## Gate equation of an undoped symmetric double-gate film

An undoped semiconductor film of thickness $t_s$ and permittivity $\varepsilon_s$ lies between two identical insulators of thickness $t_i$ and permittivity $\varepsilon_i$. Each insulator carries a gate of the same metal, and both gates are held at the voltage $V_G$. The aim is a closed relation between $V_G$ and a single parameter $b$ that fixes the potential and the electron density throughout the film.

### Premises and conventions

The coordinate $x$ runs across the film from $-t_s/2$ to $t_s/2$. All quantities depend on $x$ alone, $q>0$ is the elementary charge, and permittivities are absolute. The following premises are used.

1. The film is in equilibrium with a grounded contact, so its Fermi level $E_F$ is constant. Gate voltages are measured from this level.
2. Electrons obey classical Boltzmann statistics with intrinsic density $n_i$. Quantum confinement is left out.
3. Electrons are the sole charge in the film: there are no dopants, and the charge of holes is dropped.
4. The insulators contain no charge and pass no current. The interfaces carry neither sheet charge nor dipoles.

Let $E_i(x)$ be the local intrinsic level. The potential and its dimensionless form are defined by

$$
\psi(x)=\frac{E_F-E_i(x)}{q},\qquad u(x)=\frac{\psi(x)}{\phi_T},\qquad \phi_T=\frac{kT}{q}.
$$

Premise 2 then reads $n=n_i e^{u}$. The hole density would be $n_i e^{-u}$, so the ratio of holes to electrons is $e^{-2u}$. This ratio measures the term dropped in premise 3.

The work-function offset follows from the energy levels. Let $W_i$ be the energy from the intrinsic level of the film to its local vacuum level, and let $W_g$ be the work function of the gate metal. At a film surface, where $\psi=\psi_s$, the vacuum level is $E_F-q\psi_s+W_i$. At the gate it is $E_F-qV_G+W_g$. Without interface dipoles, the difference between these levels is the electrostatic energy difference across the insulator. The potential drop from gate to film is therefore

$$
V_i=V_G-V_0-\psi_s,\qquad V_0=\frac{W_g-W_i}{q}. \tag{1}
$$

### The boundary problem

Poisson's equation with the charge density $-qn$ is

$$
\frac{d^2\psi}{dx^2}=\frac{q n_i}{\varepsilon_s}\,e^{\psi/\phi_T}.
$$

Division by $\phi_T$ gives

$$
u''=\frac{e^{u}}{L^2},\qquad L=\sqrt{\frac{\varepsilon_s kT}{q^2 n_i}}. \tag{2}
$$

The field in each charge-free insulator is uniform and has magnitude $|V_i|/t_i$. Without interface charge, the normal displacement is continuous. At the two surfaces this means

$$
\varepsilon_s\,\psi'(\pm t_s/2)=\pm\frac{\varepsilon_i}{t_i}\left[V_G-V_0-\psi(\pm t_s/2)\right]. \tag{3}
$$

The problem has at most one solution. To see this, let $w$ be the difference of two solutions $\psi_1$ and $\psi_2$. Multiply the difference of their Poisson equations by $w$ and integrate by parts, using (3) at the ends:

$$
\int w\,w''\,dx=-\frac{\varepsilon_i}{\varepsilon_s t_i}\left[w^2(t_s/2)+w^2(-t_s/2)\right]-\int (w')^2dx .
$$

The right side is not positive. On the left, $w''$ has the sign of $w$, because the exponential increases with $\psi$, so the left side is not negative. Both sides are zero, and hence $w=0$.

The mirror image $\psi(-x)$ of a solution also satisfies (2) and (3). By uniqueness it equals $\psi(x)$. The potential is thus even, and

$$
u'(0)=0,\qquad u(0)=u_0 .
$$

### Integration across the film

Multiplying (2) by $2u'$ turns both sides into derivatives:

$$
\frac{d}{dx}(u')^2=\frac{2}{L^2}\frac{d}{dx}e^{u}.
$$

Integration from the centre, where $u'=0$, gives

$$
(u')^2=\frac{2}{L^2}\left(e^{u}-e^{u_0}\right). \tag{4}
$$

Since $u''>0$, the slope $u'$ is positive for $x>0$, and the positive root applies in the right half of the film. There $u\ge u_0$, so an angle $\theta$ with $0\le\theta<\pi/2$ can be introduced through

$$
e^{(u_0-u)/2}=\cos\theta,\qquad\text{or}\qquad u=u_0-2\ln\cos\theta .
$$

This substitution gives

$$
u'=2\tan\theta\;\theta',\qquad \sqrt{e^{u}-e^{u_0}}=e^{u_0/2}\sqrt{\sec^2\theta-1}=e^{u_0/2}\tan\theta .
$$

Inserting both in the root of (4) and cancelling $\tan\theta$, which is nonzero for $x>0$, leaves a constant rate:

$$
\theta'=\frac{e^{u_0/2}}{\sqrt2\,L}.
$$

Because $\theta(0)=0$, the angle grows linearly with $x$. Its value at the surface is the parameter sought:

$$
b=\theta(t_s/2)=\frac{t_s}{2\sqrt2\,L}\,e^{u_0/2},\qquad 0<b<\frac{\pi}{2}. \tag{5}
$$

The upper bound expresses that the surface potential is finite. With $\theta=2bx/t_s$, the potential is

$$
\psi(x)=\psi_0-2\phi_T\ln\cos\frac{2bx}{t_s}. \tag{6}
$$

This form is even in $x$ and therefore holds in both halves. Solving (5) for the centre potential gives

$$
\frac{\psi_0}{2\phi_T}=\ln\frac{2\sqrt2\,L}{t_s}+\ln b. \tag{7}
$$

### The gate equation

Equations (6) and (7) give the surface potential:

$$
\frac{\psi_s}{2\phi_T}=\ln\frac{2\sqrt2\,L}{t_s}+\ln b-\ln\cos b. \tag{8}
$$

The derivative of (6) at the right surface is

$$
\psi'(t_s/2)=\frac{4\phi_T}{t_s}\,b\tan b .
$$

By (3), the insulator drop is $V_i=(\varepsilon_s t_i/\varepsilon_i)\,\psi'(t_s/2)$. Hence

$$
\frac{V_i}{2\phi_T}=2r\,b\tan b,\qquad r=\frac{\varepsilon_s t_i}{\varepsilon_i t_s}. \tag{9}
$$

Equation (1) states that $V_G-V_0=\psi_s+V_i$. Adding (8) and (9), and writing out $L$, yields the gate equation:

$$
\boxed{\;\frac{V_G-V_0}{2kT/q}=\ln\!\left[\frac{2}{t_s}\sqrt{\frac{2\varepsilon_s kT}{q^2 n_i}}\right]+\ln b-\ln\cos b+2r\,b\tan b\;} \tag{10}
$$

No approximation entered between the boundary problem and (10), so the equation is exact within the four premises.

Each gate voltage determines one value of $b$. The derivative of the right side of (10) with respect to $b$ is

$$
\frac1b+\tan b+2r\left(\tan b+b\sec^2 b\right)>0 .
$$

The right side itself runs from $-\infty$ at $b\to0$ to $+\infty$ at $b\to\pi/2$. It therefore takes each real value once. The potential built from that $b$ satisfies (2) and (3), which also proves that a solution exists.

### Charge and its two regimes

Integrating Poisson's equation over the film gives the electron number per area $N$. The two surface slopes are equal and opposite, so

$$
N=\frac{2\varepsilon_s}{q}\,\psi'(t_s/2)=\frac{8\varepsilon_s\phi_T}{q\,t_s}\,b\tan b. \tag{11}
$$

To compare this with a film of uniform potential $V_G-V_0$, exponentiate twice equation (10):

$$
e^{(V_G-V_0)/\phi_T}=\frac{8L^2}{t_s^2}\,\frac{b^2}{\cos^2 b}\,e^{4r\,b\tan b}.
$$

Since $\varepsilon_s\phi_T/q=n_iL^2$, equation (11) becomes

$$
N=n_i t_s\,e^{(V_G-V_0)/\phi_T}\;\frac{\sin 2b}{2b}\;e^{-4r\,b\tan b}. \tag{12}
$$

**Small $b$.** The last two factors in (12) tend to one. The density is then proportional to the film thickness and rises tenfold for each increase of $V_G$ by $\phi_T\ln 10$. Dropping the holes requires $e^{-2u_0}\ll1$ at the same time. By (5), both conditions can be met when $t_s\ll L$.

**$b$ near $\pi/2$.** Equation (7) bounds the centre potential:

$$
\psi_0<2\phi_T\ln\frac{\sqrt2\,\pi L}{t_s}. \tag{13}
$$

The bound contains neither $t_i$ nor $\varepsilon_i$. The surface potential and the insulator drop continue to grow, because $-\ln\cos b$ and $b\tan b$ diverge.

The differential capacitance per area, with both gates driven together, is $C=q\,dN/dV_G$. Equations (9) and (11) give $V_i=qN\,t_i/(2\varepsilon_i)$, so

$$
V_G-V_0=\psi_s+\frac{t_i}{2\varepsilon_i}\,qN .
$$

Differentiation with respect to $qN$ gives a series connection:

$$
\frac1C=\frac{t_i}{2\varepsilon_i}+\frac1{C_s},\qquad
C_s=\frac{q\,dN/db}{d\psi_s/db}=\frac{4\varepsilon_s}{t_s}\,\frac{b^2+b\sin b\cos b}{\cos^2 b+b\sin b\cos b}. \tag{14}
$$

As $b\to\pi/2$, the denominator of $C_s$ vanishes while its numerator stays finite. The film capacitance then diverges, and $C$ approaches that of the two insulators in parallel, $2\varepsilon_i/t_i$.

### Numerical illustration

Consider a silicon film of 20 nm with 2 nm of oxide on each side, at $T=$ 300 K and $V_G-V_0=$ 0.6 V. The relative permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The oxide has an assumed relative permittivity of 3.9, and the film an assumed intrinsic density of 10¹⁰ cm⁻³. The results below are those of this model.

The thermal voltage is $\phi_T=$ 25.9 mV, the length $L$ is 40.9 µm, and $r=$ 0.300. Solving (10) numerically gives

$$
b=1.189.
$$

The terms of the gate equation are:

| Term | Value |
|---|---|
| $\ln(2\sqrt2\,L/t_s)$ | 8.662 |
| $\ln b$ | 0.174 |
| $-\ln\cos b$ | 0.988 |
| $2r\,b\tan b$ | 1.780 |
| $(V_G-V_0)/(2\phi_T)$ | 11.605 |

The potentials and the charge follow from (7), (8), (9) and (11):

| Quantity | Value |
|---|---|
| Centre potential $\psi_0$ | 0.457 V |
| Surface potential $\psi_s$ | 0.508 V |
| Drop across each oxide $V_i$ | 0.092 V |
| Electrons per area $N$ | 1.98 × 10¹² cm⁻² |

The upper bound (13) on the centre potential is 0.471 V. Equation (14) gives $C=$ 2.30 µF/cm², which is 0.666 times $2\varepsilon_i/t_i$.

The bound (13) on the centre potential is illustrated by plotting $\psi_0$ and $\psi_s$ from the gate equation against $V_G-V_0$, for the 20 nm film with 2 nm of oxide on each side at 300 K and the other parameters as above. At low gate voltage both potentials follow the line of a uniform film. At higher voltage $\psi_0$ levels off below its bound while $\psi_s$ keeps rising slowly, and the widening gap between $\psi_s$ and the line is the insulator drop $V_i$.

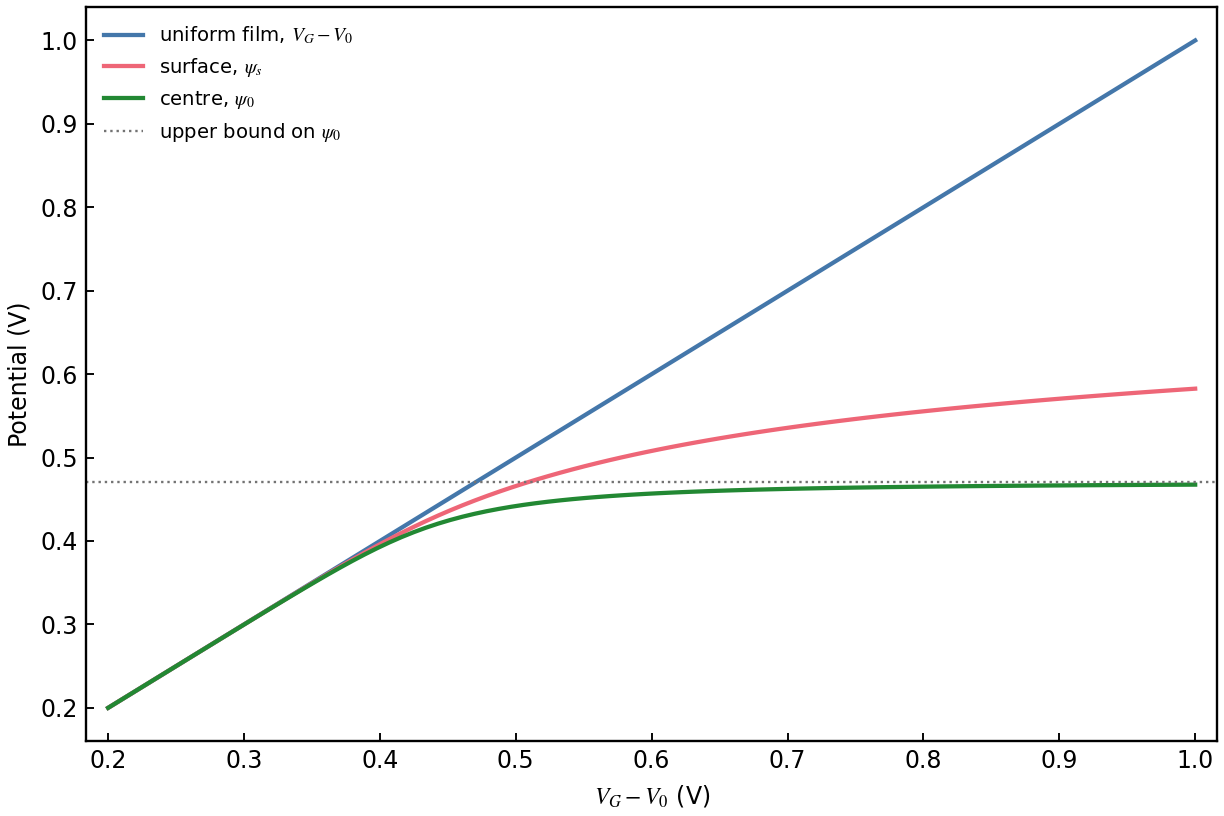

Two premises can be checked with these values. The hole-to-electron ratio is largest at the centre, where $u$ is smallest, and equals $e^{-2u_0}=$ 4.5 × 10⁻¹⁶. The charge of holes is thus a negligible part of the charge density throughout the film.

For the statistics, write the Boltzmann density as $n=N_c e^{-(E_c-E_F)/kT}$, with conduction-band edge $E_c$ and effective density of states $N_c$. At energy $E$, the Boltzmann factor exceeds the Fermi occupation by the relative amount $e^{-(E-E_F)/kT}$. For $E\ge E_c$ this is at most $n/N_c$. The surface density is 3.42 × 10¹⁸ cm⁻³. With an assumed $N_c$ of 3 × 10¹⁹ cm⁻³, the Boltzmann density at the calculated potential therefore exceeds the Fermi–Dirac density by at most a fraction 0.11 anywhere in the film.